An electron tunnels through two insulating layers, A and B, and its chance of getting through falls roughly as $e^{-S}$. The exponent $S$ adds up the decay rate $\kappa\propto\sqrt{U}$ along the path, where $U$ is the local barrier height above the electron's energy. $S_{AB}$ means that A is met first. With a field on, the potential energy falls by $v$ in total, so whichever layer comes second is lowered by the drop across the first.

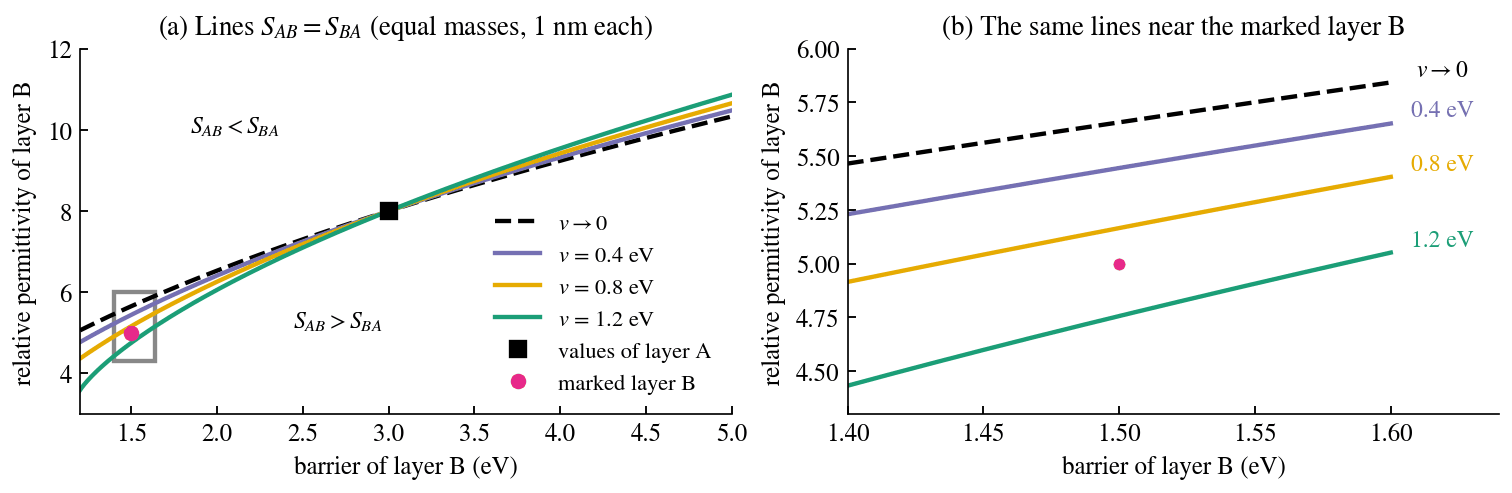

**Small $v$.** Lowering a barrier $\phi$ by $\delta$ reduces $\kappa$ in proportion to $\delta/\sqrt{\phi}$. For equal thicknesses, the drop across a layer goes as $1/\varepsilon$, with $\varepsilon$ its permittivity. Being second therefore saves B an amount $\propto 1/(\varepsilon_A\sqrt{\phi_B})$, and saves A an amount $\propto 1/(\varepsilon_B\sqrt{\phi_A})$. The savings balance when

$$\frac{\varepsilon_B}{\varepsilon_A}=\sqrt{\frac{\phi_B}{\phi_A}},$$

which is the dashed square-root curve. Above it, B takes too little voltage to help A much, so B belongs second.

**Larger $v$.** Along the path, both barriers shrink by the energy $w$ already gained. The ratio under the root becomes roughly $(\phi_B-w)/(\phi_A-w)$, with $w$ near $v/2$. This falls if B has the lower barrier and rises if B has the higher one. Hence the lines pivot about the black square, where the layers are identical and order can't matter.

**Now estimate a voltage drop.** At which $v$ do the two orders have equal exponents for the magenta layer? In panel (b), follow the vertical at 1.50 eV and find what fraction of the gap from the yellow line down to the green one the point has covered. Take that fraction of the 0.4 eV step and add it to 0.8 eV. You should land just below 1 eV. Since the gaps widen as $v$ grows, the true value lies slightly higher than this linear estimate.

Past that drop, the smaller exponent switches from order BA to AB. The transmission itself need not switch: solving the full wave equation for this pair between metal electrodes favours BA throughout 0.1–1.4 eV, because reflections at the interfaces outweigh so small a difference in $S$.